Dear colleague,

An electron that slows down through an attachment resonance in a resist is captured with a probability set by the ratio of attachment cross section to energy loss, integrated over energy. A model with two states, free and captured, shows this in closed form.

Capture means $\mathrm{e^-}+\mathrm{ArBr}\to\mathrm{Ar}^{\bullet}+\mathrm{Br^-}$, where ArBr is a brominated aromatic sensitiser in polystyrene. Let $n$ be the number of ArBr molecules per volume, $\sigma(E)$ the attachment cross section per molecule, and $S(E)=-dE/ds>0$ the energy loss of a free electron per path length $s$. The premises are that the loss is continuous and deterministic, that the acceptors are placed independently with uniform density, and that capture is irreversible and the sole way a free electron is removed.

\textbf{The model.} Let $\sigma=\sigma_0$ for $E_1<E<E_2$ and zero elsewhere, and let $S=\kappa E$ inside this window. The electron enters at $s=0$ with energy $E_2$. The probabilities $F$ (free) and $C$ (captured) obey
\begin{equation}
\frac{dF}{ds}=-n\sigma_0F,\qquad \frac{dC}{ds}=n\sigma_0F,\qquad F(0)=1,\quad C(0)=0,
\end{equation}
so that $C(s)=1-e^{-n\sigma_0 s}$. While the electron is free, $E(s)=E_2e^{-\kappa s}$, and it leaves the window after the path length
\begin{equation}
L=\frac{1}{\kappa}\ln\frac{E_2}{E_1}.
\end{equation}
The capture probability is therefore
\begin{equation}
P=C(L)=1-\left(\frac{E_1}{E_2}\right)^{n\sigma_0/\kappa}.
\label{eq:model}
\end{equation}

\textbf{The general statement.} For any $\sigma(E)$ and $S(E)$ under the same premises, $dF/ds=-n\sigma(E)F$. Division by $dE/ds=-S(E)$ gives $dF/dE=n\sigma(E)F/S(E)$. With $F=1$ at the initial energy $E_i$, integration down to the final energy $E_f$ yields
\begin{equation}
P=1-\exp\left[-n\int_{E_f}^{E_i}\frac{\sigma(E)}{S(E)}\,dE\right].
\label{eq:general}
\end{equation}
For $E_f\le E_1$ and $E_i\ge E_2$, the model's integral is $(\sigma_0/\kappa)\ln(E_2/E_1)$, and Eq.~(\ref{eq:general}) becomes Eq.~(\ref{eq:model}).

\textbf{Numbers.} I take these assumed values for a model film: $n=$ 0.2~nm$^{-3}$, $\sigma_0=$ 0.05~nm$^2$, $\kappa=$ 0.05~nm$^{-1}$, $E_1=$ 0.5~eV and $E_2=$ 1.5~eV. The path through the window is $L=$ 22.0~nm, the exponent $n\sigma_0L$ is 0.220, and the capture probability is $P=$ 0.197. These results belong to the model, not to a measured resist.

Two consequences follow.

First, doubling $n$ at fixed $\sigma_0$ and $\kappa$ squares the survival probability. The capture probability becomes $1-(1-P)^2=2P-P^2=$ 0.356, which is less than $2P$.

Second, equal energy intervals do not contribute equally, although $\sigma$ is constant in the window. The lower half, from $E_1$ to $(E_1+E_2)/2$, supplies 63.1\% of the exponent. There $S$ is smaller, so the electron travels farther per unit of energy lost and has more path on which to be captured.

The plot below shows the probability of capture between $E_2$ and a lower energy $E$ for $n=$ 0.2~nm$^{-3}$ and for twice that density, with $\sigma_0=$ 0.05~nm$^2$, $\kappa=$ 0.05~nm$^{-1}$ and $E_2=$ 1.5~eV held fixed. The electron moves from right to left, and both curves steepen as it slows down, so that more than half of the capture falls below the middle of the window. At $E_1$ the curves reach 0.197 and 0.356, the values of $P$ found above for the single and the doubled density.

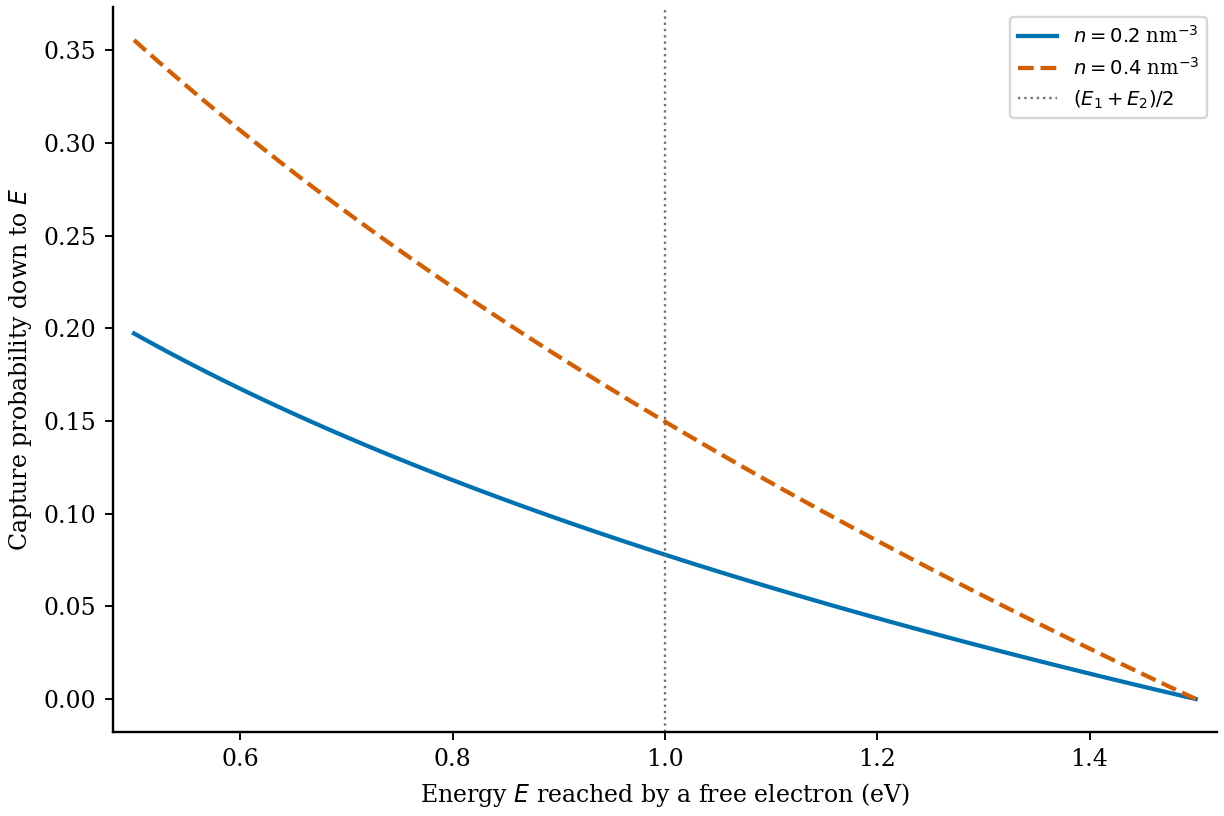

With best wishes